## Silicon from a hot quartz liner: inferring the equilibrium and the uptake from doping data

Hydrogen that flows over a hot quartz liner reduces it and releases silicon monoxide:

$$\mathrm{SiO_2(s)+H_2(g)\rightleftharpoons SiO(g)+H_2O(g)}.$$

Downstream, part of the SiO enters the growing AlN as a silicon background. Water fed with the carrier gas shifts the equilibrium to the left. The problem is to find, from silicon concentrations in the layers, both the equilibrium constant of the attack and the efficiency of the silicon uptake.

### Premises and conventions

The gases are ideal, and the quartz is a pure solid of unit activity. The gas leaves the liner in equilibrium with it. The equilibrium constant is written in pressure units,

$$K=\frac{P_{\mathrm{SiO}}\,P_{\mathrm{H_2O}}}{P_{\mathrm{H_2}}},$$

so that the dimensionless constant is $K/p^\circ$ with the standard pressure $p^\circ=$ 10⁵ Pa.

Four further premises define the model:

1. Hydrogen is in excess, so its pressure $P$ keeps its fed value.
2. The reaction above is the source of all SiO, and the fed water and this reaction are the sources of all water. With a fed water pressure $w$ and $x=P_{\mathrm{SiO}}$, the water pressure at the liner is therefore $w+x$.
3. The silicon concentration in the layer is $C=s\,x$, with the same uptake coefficient $s$ in all runs.
4. The liner temperature is $T=$ 1473 K in all runs and is taken as known.

### The readings

The following values are made for this exercise and rounded as data are.

| Run | $P$ (Pa) | $w$ (Pa) | $C$ (cm$^{-3}$) |
|---|---|---|---|
| 0 | 5 × 10⁴ | 0 | 4.6 × 10¹⁸ |
| 1 | 5 × 10⁴ | 4.0 | 2.1 × 10¹⁸ |
| 2 | 5 × 10⁴ | 20 | 5 × 10¹⁷ |
| 3 | 1.25 × 10⁴ | 0 | 2.4 × 10¹⁸ |

The standard deviations are $u_C=$ 10¹⁷ cm$^{-3}$ for each concentration, $u_w=$ 0.1 Pa for $w_1$, and $u_P=$ 500 Pa for the hydrogen pressure of runs 0 to 2. These errors are independent. Runs 0 and 1 will fix $K$ and $s$; runs 2 and 3 will test the model.

### The forward relation

The equilibrium condition is $x(w+x)=KP$. Its positive root is

$$x=\frac{-w+\sqrt{w^2+4KP}}{2}.$$

In dry gas, $w=0$ and $x=\sqrt{KP}$: each SiO molecule brings one water molecule with it, and this water limits the attack. In wet gas, $w^2\gg 4KP$ and $x\to KP/w$: the fed water now sets the water pressure.

How $x$ responds to hydrogen follows from differentiating the equilibrium condition at fixed $w$, which gives $(w+2x)\,dx=K\,dP$. Hence

$$\frac{\partial\ln x}{\partial\ln P}=\frac{w+x}{w+2x}.$$

This exponent is $1/2$ in dry gas and rises towards 1 in wet gas.

The two limits also show which data are needed. Dry runs give $C=s\sqrt{KP}$ and so determine the combination $s\sqrt K$. Runs in the wet limit give $C=sKP/w$ and determine $sK$. Neither kind separates $s$ from $K$ by itself, but the two together do.

### Inversion

Put $x=C/s$ into the equilibrium condition and multiply by $s^2$:

$$C^2+s\,w\,C=s^2KP.$$

For run 0 the left side is $C_0^2$. Run 1 has the same right side, so $C_1^2+s\,w_1C_1=C_0^2$, and

$$s=\frac{C_0^2-C_1^2}{w_1C_1}.$$

The dry SiO pressure is $x_0=C_0/s$. With the ratio $r=C_1/C_0$,

$$x_0=\frac{w_1\,r}{1-r^2},\qquad K=\frac{x_0^2}{P}.$$

A positive solution requires $0<r<1$, and it is then unique. The data give $r=$ 0.457, and from it

- $x_0=$ 2.31 Pa,
- $K=$ 1.06 × 10⁻⁴ Pa,
- $s=$ 1.99 × 10¹⁸ cm$^{-3}$ Pa$^{-1}$.

The standard Gibbs energy of the reaction follows from $\Delta G^\circ=-RT\ln(K/p^\circ)$ and is 2.53 × 10⁵ J/mol. These are parameters of the model inferred from made-up readings, not measured properties of quartz.

The premise of excess hydrogen can now be checked. Each SiO molecule consumes one H$_2$ molecule, so the consumed fraction is about $x/P$. Among the four runs it is largest in run 3, where it is 9.2 × 10⁻⁵. This is smaller than the relative uncertainty $u_P/P=$ 0.0100.

### How the errors carry through

Let $a=\delta C_0/C_0$, $b=\delta C_1/C_1$, $d=\delta w_1/w_1$ and $e=\delta P/P$ be the relative errors, treated to first order. From $\ln x_0=\ln w_1+\ln r-\ln(1-r^2)$,

$$\frac{\partial\ln x_0}{\partial\ln r}=1+\frac{2r^2}{1-r^2}=\frac{1+r^2}{1-r^2}\equiv g(r).$$

Since $\delta\ln r=b-a$, the parameters shift by

$$\delta\ln K=2d+2g\,(b-a)-e,$$

$$\delta\ln s=(1+g)\,a-g\,b-d.$$

A calibration error common to both concentrations has $a=b$. It cancels in $K$ and passes to $s$ with factor one. An error in the water pressure enters $K$ twice, because $K\propto w_1^2$.

For independent errors with relative standard deviations $\sigma_a,\sigma_b,\sigma_d,\sigma_e$, the variances are

$$\sigma_{\ln K}^2=4\sigma_d^2+4g^2(\sigma_a^2+\sigma_b^2)+\sigma_e^2,$$

$$\sigma_{\ln s}^2=(1+g)^2\sigma_a^2+g^2\sigma_b^2+\sigma_d^2.$$

Here $g=$ 1.53, and the relative standard deviations are 17 percent for $K$ and 9.4 percent for $s$. In absolute terms,

- $K=$ 1.06 × 10⁻⁴ Pa with standard deviation 1.8 × 10⁻⁵ Pa,
- $s=$ 1.99 × 10¹⁸ cm$^{-3}$ Pa$^{-1}$ with standard deviation 1.9 × 10¹⁷ cm$^{-3}$ Pa$^{-1}$,
- $\Delta G^\circ$ with standard deviation $RT\sigma_{\ln K}=$ 2100 J/mol.

The errors of $K$ and $s$ are linked, since both come from the same readings. Multiplying the two shifts and averaging gives

$$\mathrm{cov}(\ln K,\ln s)=-2\left[\sigma_d^2+g^2\sigma_b^2+g(1+g)\sigma_a^2\right].$$

Every term in the bracket is positive, so an overestimated $K$ tends to go with an underestimated $s$. The correlation coefficient is −0.976.

### Choosing the wet run

The factor $g$ diverges as $r\to1$: too little water hardly changes the silicon level, and the difference $C_0^2-C_1^2$ is lost in the errors. Too much water makes $C_1$ small, and a fixed absolute error $u_C$ then becomes a large relative one. Between these extremes lies an optimum.

With $\sigma_a=u_C/C_0$ and $\sigma_b=u_C/(rC_0)$, the concentration errors contribute to the variance of $\ln x_0$ the amount

$$g^2(\sigma_a^2+\sigma_b^2)=\left(\frac{u_C}{C_0}\right)^2V,\qquad V=\frac{(1+q)^3}{q(1-q)^2},\qquad q=r^2.$$

Setting the derivative of $\ln V$ to zero gives

$$\frac{3}{1+q}-\frac1q+\frac{2}{1-q}=0.$$

Multiplication by $q(1-q^2)$ reduces this to $5q-1=0$. Since $V$ diverges at both ends of $0<q<1$, the single stationary point is the minimum:

$$r=\frac{1}{\sqrt5},\qquad V=\frac{27}{2},\qquad w=x_0\left(\frac1r-r\right)=\frac{4}{\sqrt5}\,x_0.$$

For the inferred $x_0$ this optimum lies at $w=$ 4.13 Pa. Run 1 has $V=$ 13.51, so its water pressure was well chosen for this purpose.

### Testing the model with the other runs

**Run 2** tests the dependence on water. The forward relation with the inferred parameters predicts $C_2=$ 5.24 × 10¹⁷ cm$^{-3}$, against the reading 5 × 10¹⁷ cm$^{-3}$. The difference is smaller than $u_C$.

The silicon concentration falls away from the dry limit $s\sqrt{KP}$ as water is added and approaches the wet limit $sKP/w$ from below. The curves show $C$ against the fed water pressure at fixed $P=$ 5 × 10⁴ Pa, with the inferred $K=$ 1.06 × 10⁻⁴ Pa and $s=$ 1.99 × 10¹⁸ cm$^{-3}$ Pa$^{-1}$. Run 1 lies on the full relation because it was used to fix these parameters, whereas run 2 was not used and still falls close to it.

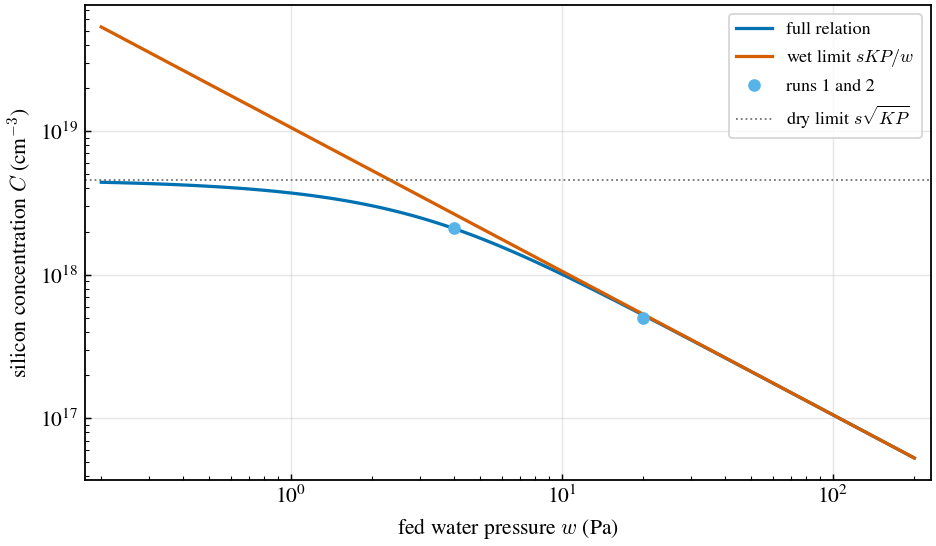

**Run 3** tests the dependence on hydrogen in dry gas. The exponent between runs 0 and 3 is

$$n=\frac{\ln(C_0/C_3)}{\ln(P/P_3)},\qquad \sigma_n=\frac{\sqrt{(u_C/C_0)^2+(u_C/C_3)^2}}{\ln(P/P_3)},$$

where $\sigma_n$ contains the concentration errors alone. The result is $n=$ 0.469 with $\sigma_n=$ 0.034, which agrees with $1/2$ within one standard deviation.

This run also guards against a hidden fault. If unrecorded residual water were present at the same pressure, much larger than $x_0$, in both nominally dry runs, the exponent would approach 1. The reading lies 16 standard deviations below that value.

### Water needed for a given silicon level

Suppose the silicon concentration is to be lowered to $C_t=$ 10¹⁷ cm$^{-3}$ at the hydrogen pressure of run 0. Solving $C_t^2+s\,w_tC_t=C_0^2$ for the water pressure, and inserting $s$, gives

$$w_t=w_1\,\frac{1/\rho-\rho}{1/r-r},\qquad \rho=\frac{C_t}{C_0}.$$

The result is $w_t=$ 106 Pa. The wet-limit estimate $sKP/C_t$ omits the term $-\rho$ in the numerator and is too high by the fraction $\rho^2/(1-\rho^2)=$ 4.7 × 10⁻⁴.

For the error, use $\partial\ln(1/\rho-\rho)/\partial\ln\rho=-g(\rho)$. The target $C_t$ is a chosen value without error, so $\delta\ln\rho=-a$, and

$$\delta\ln w_t=d+g(r)\,b+\left[g(\rho)-g(r)\right]a.$$

The relative standard deviation is 7.8 percent, or 8.2 Pa. Treating $K$ and $s$ as independent in the wet-limit estimate would give $\sqrt{\sigma_{\ln K}^2+\sigma_{\ln s}^2}$, which is 19 percent and more than twice as large. The opposite errors of $K$ and $s$ largely compensate in the product $sK$, so the required water is known better than either parameter.